## The harmonic-sum rule for a junction that depletes on both sides

Capacitance profiling converts the slope of $1/C^2$ against bias into a concentration and the capacitance itself into a depth. When both sides of a p-n junction deplete, the concentration obtained in this way combines the net doping at the two depletion edges:

$$\frac{1}{N_{\rm app}(W)}=\frac{1}{N_a(x_p)}+\frac{1}{N_d(x_n)},\qquad W=x_p+x_n .$$

The derivation below allows arbitrary continuous doping profiles on the two sides.

### Premises and conventions

The metallurgical junction lies at $x=0$, with the p side at $x<0$ and the n side at $x>0$. Depths are counted as positive distances from the junction: $u$ into the p side and $v$ into the n side. The function $N_a(u)>0$ is the net acceptor concentration at depth $u$, and $N_d(v)>0$ is the net donor concentration at depth $v$. The elementary charge $q$ is positive, and the reverse bias $V_R$ is positive when it widens the depletion region.

1. The diode is planar, with area $A$ and a uniform permittivity $\varepsilon$.
2. The depletion approximation holds. The charge density is $-qN_a$ for $0<u<x_p$, $+qN_d$ for $0<v<x_n$, and zero beyond the two edges. The electric field beyond the edges is also zero.
3. All net dopants are ionised. There are no other traps, and both edges follow the slow bias sweep and the small alternating signal.
4. The potential drop across the depletion region is $\psi=V_{\rm bi}+V_R$ with a constant $V_{\rm bi}$. Series resistance and leakage are absent from the measured capacitance.
5. Both edges stay inside their layers, and $N_a$ and $N_d$ are continuous there.

The profiling formula defines the apparent concentration and the depth at which it is plotted:

$$N_{\rm app}\equiv\frac{2}{q\varepsilon A^2}\left[\frac{d(1/C^2)}{dV_R}\right]^{-1},\qquad W\equiv\frac{\varepsilon A}{C}.$$

Since $d(1/C^2)=-2C^{-3}\,dC$, the first definition is equivalent to

$$N_{\rm app}=-\frac{C^3}{q\varepsilon A^2\,(dC/dV_R)} .$$

That the depth $\varepsilon A/C$ equals $x_p+x_n$ is shown in the third step.

### Step 1: field and neutrality

Gauss's law in one dimension reads $dE/dx=\rho/\varepsilon$. Integration from the edge at which the field vanishes gives, on the two sides,

$$E(-u)=-\frac{q}{\varepsilon}\int_u^{x_p}N_a(u')\,du',\qquad
E(v)=-\frac{q}{\varepsilon}\int_v^{x_n}N_d(v')\,dv'.$$

The permittivity is uniform and no sheet charge sits at the junction, so the field is continuous at $x=0$. Equating the two expressions there gives

$$\int_0^{x_p}N_a(u)\,du=\int_0^{x_n}N_d(v)\,dv\equiv s .$$

The quantity $s$ is the number of uncovered dopants per unit area on either side. The n side holds the charge $+qs$ per area and the p side holds $-qs$.

Because $N_a$ and $N_d$ are positive, $x_p$ and $x_n$ are increasing functions of $s$. The single variable $s$ therefore fixes the state of the junction.

### Step 2: potential drop

The potential rises from the p edge to the n edge by $\psi=-\int E\,dx$, so

$$\psi=\frac{q}{\varepsilon}\left[\int_0^{x_p}\!du\int_u^{x_p}\!N_a(u')\,du'+\int_0^{x_n}\!dv\int_v^{x_n}\!N_d(v')\,dv'\right].$$

In the first double integral the region is $0<u<u'<x_p$. Doing the $u$ integral first gives a factor $u'$, and the second double integral is treated in the same way. Hence

$$\psi=\frac{q}{\varepsilon}\left[\int_0^{x_p}u\,N_a(u)\,du+\int_0^{x_n}v\,N_d(v)\,dv\right].$$

### Step 3: the capacitance measures the total width

Let the bias change slightly. Differentiating the two forms of $s$ with respect to their upper limits gives

$$ds=N_a(x_p)\,dx_p=N_d(x_n)\,dx_n .$$

Differentiating $\psi$ with respect to its upper limits and inserting this relation gives

$$d\psi=\frac{q}{\varepsilon}\left[x_pN_a(x_p)\,dx_p+x_nN_d(x_n)\,dx_n\right]
=\frac{q}{\varepsilon}(x_p+x_n)\,ds .$$

Because $V_{\rm bi}$ is constant, $d\psi=dV_R$. The charge on the n side of the diode is $qAs$, and the capacitance is therefore

$$C=qA\frac{ds}{dV_R}=\frac{\varepsilon A}{x_p+x_n}.$$

The depth $\varepsilon A/C$ is thus the total width $W=x_p+x_n$. The doping profile between the edges has dropped out, since the added charge appears at the edges.

### Step 4: the slope measures the sum of reciprocals

From $ds=N_a(x_p)\,dx_p=N_d(x_n)\,dx_n$, the width changes with $s$ as

$$\frac{dW}{ds}=\frac{dx_p}{ds}+\frac{dx_n}{ds}=\frac{1}{N_a(x_p)}+\frac{1}{N_d(x_n)} .$$

With $1/C^2=W^2/(\varepsilon A)^2$ and $ds/dV_R=\varepsilon/(qW)$, the chain rule gives

$$\frac{d(1/C^2)}{dV_R}=\frac{2W}{\varepsilon^2A^2}\,\frac{dW}{ds}\,\frac{\varepsilon}{qW}
=\frac{2}{q\varepsilon A^2}\left[\frac{1}{N_a(x_p)}+\frac{1}{N_d(x_n)}\right].$$

The factor $W$ cancels. Inserting this slope into the definition of $N_{\rm app}$ yields

$$\boxed{\;\frac{1}{N_{\rm app}(W)}=\frac{1}{N_a(x_p)}+\frac{1}{N_d(x_n)},\qquad W=x_p+x_n\;}$$

An equivalent statement is $N_{\rm app}=ds/dW$: the apparent concentration is the number of dopants uncovered per area on one side, divided by the increase in total width.

### Consequences

**Bounds and the one-sided limit.** Write $N_a$ and $N_d$ for the values at the edges. Solving the rule for the apparent concentration gives

$$N_{\rm app}=\frac{N_aN_d}{N_a+N_d},\qquad 1-\frac{N_{\rm app}}{N_d}=\frac{N_d}{N_a+N_d}.$$

Both reciprocals are positive, so $N_{\rm app}$ lies below the smaller of the two edge concentrations. Neither reciprocal exceeds that of the smaller concentration, so $N_{\rm app}$ is at least half of it.

Now suppose that $N_a(u)\ge M$ throughout the p side. Then $x_p\le s/M$. For $M\to\infty$ at fixed $s$, this gives $x_p\to0$, $W\to x_n$ and $N_{\rm app}\to N_d(x_n)$. The one-sided reading of the profile is recovered in both concentration and depth.

**Gradients.** The relation $ds=N_{\rm app}\,dW$ also tells how far each edge moves:

$$\frac{dx_p}{dW}=\frac{N_{\rm app}}{N_a(x_p)},\qquad \frac{dx_n}{dW}=\frac{N_{\rm app}}{N_d(x_n)} .$$

For differentiable profiles, the derivative of the harmonic rule with respect to $W$ is

$$-\frac{1}{N_{\rm app}^2}\frac{dN_{\rm app}}{dW}
=-\frac{N_a'(x_p)}{N_a^2}\,\frac{N_{\rm app}}{N_a}-\frac{N_d'(x_n)}{N_d^2}\,\frac{N_{\rm app}}{N_d},$$

where primes denote derivatives with respect to the depths $u$ and $v$. Multiplication by $-N_{\rm app}^2$ gives

$$\frac{dN_{\rm app}}{dW}=N_{\rm app}^3\left[\frac{N_a'(x_p)}{N_a^3}+\frac{N_d'(x_n)}{N_d^3}\right].$$

A uniform n layer facing a graded anode therefore produces a sloping apparent profile. The slope has the sign of $N_a'$ and is reduced from it by the factor $(N_{\rm app}/N_a)^3$.

**What the data leave open.** Since $\psi=0$ at $s=0$, integration of $d\psi=(q/\varepsilon)W\,ds$ gives

$$\psi(s)=\frac{q}{\varepsilon}\int_0^sW(s')\,ds' .$$

Two junctions with the same $A$, $\varepsilon$, $V_{\rm bi}$ and function $W(s)$ thus have the same capacitance at every bias within the premises. In particular, a one-sided junction whose doping at depth $W$ equals $ds/dW$ reproduces the curve of the two-sided junction. The $C$-$V$ curve alone does not divide $W$ into $x_p$ and $x_n$.

If $N_d$ at the moving edge is known independently, the rule can be solved for the other side:

$$\frac{1}{N_a(x_p)}=\frac{1}{N_{\rm app}(W)}-\frac{1}{N_d(x_n)} .$$

For a uniform n layer this step does not require $x_n$. Assigning the resulting $N_a$ to a depth still requires $x_p$ at one bias, after which $dx_p=(N_{\rm app}/N_a)\,dW$ supplies its value at the others.

### Numerical illustration: a 4H-SiC diode with a moderately doped anode

Consider a model 4H-SiC p-n diode of area 0.1 mm². Its aluminium-doped anode is 1000 nm thick, and its n layer is 3000 nm thick. The anode profile is

$$N_a(u)=N_0\left(1+\frac{u}{\ell}\right),$$

with assumed values $N_0=$ 10¹⁷ cm⁻³ and $\ell=$ 500 nm. The n layer has an assumed uniform concentration $N_d=$ 5 × 10¹⁶ cm⁻³. The relative permittivity is assumed to be 10, and complete ionisation is part of the model.

The built-in potential is assumed to be 2.9 V. Fermi levels inside the gap at both contacts require $qV_{\rm bi}<E_g$. The assumed value meets this condition for the compiled gap of 3.26 eV (Daiki Deguchi, 2016).

Set $y=x_p/\ell$ and $r=N_0/N_d$. Neutrality gives

$$s=N_0\ell\left(y+\frac{y^2}{2}\right),\qquad x_n=\frac{s}{N_d}=r\ell\left(y+\frac{y^2}{2}\right).$$

Inserting both profiles into the potential drop of Step 2 gives

$$V_{\rm bi}+V_R=\frac{qN_0\ell^2}{\varepsilon}\left[\frac{y^2}{2}+\frac{y^3}{3}+\frac{r}{2}\left(y+\frac{y^2}{2}\right)^2\right].$$

The right-hand side increases with $y$ for $y>0$, so each reverse bias has one positive solution. At $V_R=$ 20 V the solution is $y=$ 0.480, and hence:

- the p-side edge lies at $x_p=$ 240 nm, where $N_a(x_p)=$ 1.48 × 10¹⁷ cm⁻³;
- the n-side edge lies at $x_n=$ 595 nm;
- the total width is $W=$ 835 nm, and the capacitance is $C=$ 10.602 pF.

The profiling formula is now applied to capacitances on either side of this bias. Solving the same equation gives 10.835 pF at 19 V and 10.385 pF at 21 V. Replacing the derivative of $1/C^2$ by the secant between these biases gives

$$N_{\rm app}\simeq\frac{2\,(V_3-V_1)}{q\varepsilon A^2\,(C_3^{-2}-C_1^{-2})},$$

where the subscripts 1 and 3 label the lower and the higher bias. Its value is 3.737 × 10¹⁶ cm⁻³. The harmonic sum of the edge concentrations at 20 V is 3.737 × 10¹⁶ cm⁻³. The two values differ by less than one part in ten thousand.

How much of the anode's doping gradient survives in the apparent profile? The harmonic sum is plotted against the total width together with the two edge concentrations, for fixed $N_0=$ 10¹⁷ cm⁻³, $\ell=$ 500 nm and $N_d=$ 5 × 10¹⁶ cm⁻³. While $N_a(x_p)$ climbs steeply, $N_{\rm app}$ rises only slightly and stays below the uniform $N_d$ throughout.

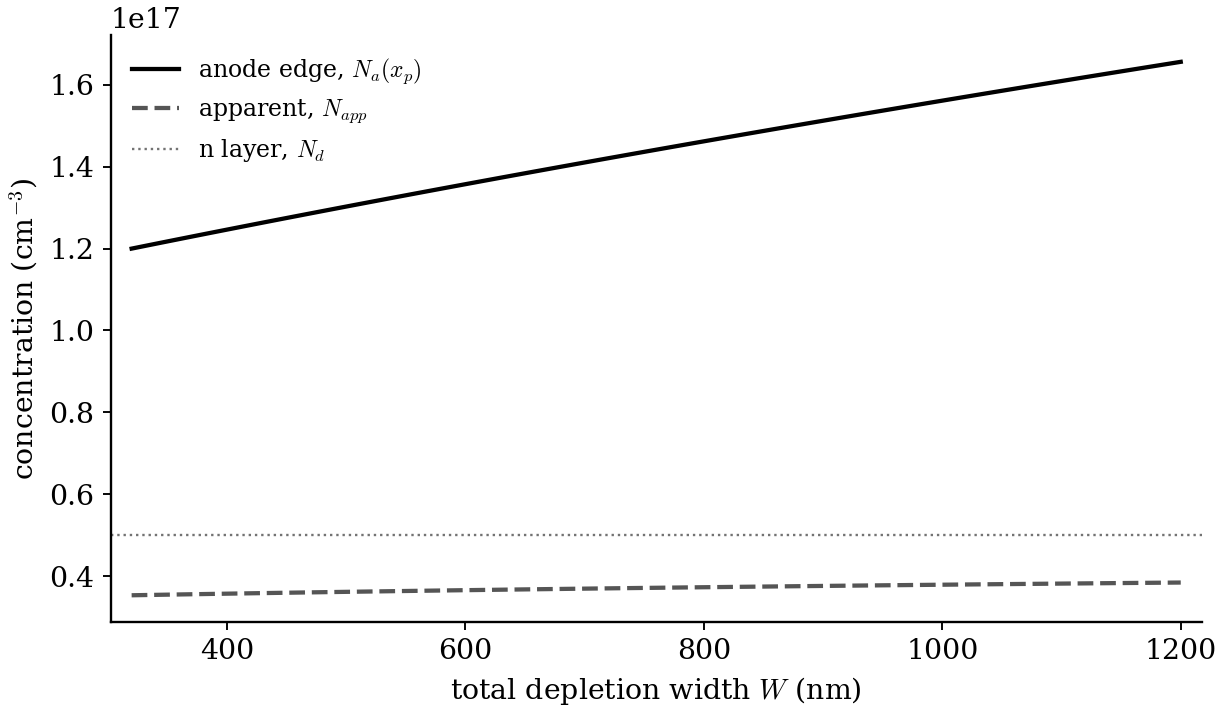

Read as the donor concentration, the harmonic-sum value would be too low by 25.3 percent. It would also be plotted at 835 nm, although the donor edge lies at 595 nm. With the known $N_d$, the secant value instead returns an anode concentration of

$$N_a(x_p)=\left(\frac{1}{N_{\rm app}}-\frac{1}{N_d}\right)^{-1},$$

which evaluates to 1.48 × 10¹⁷ cm⁻³ and belongs to the p-side depth 240 nm.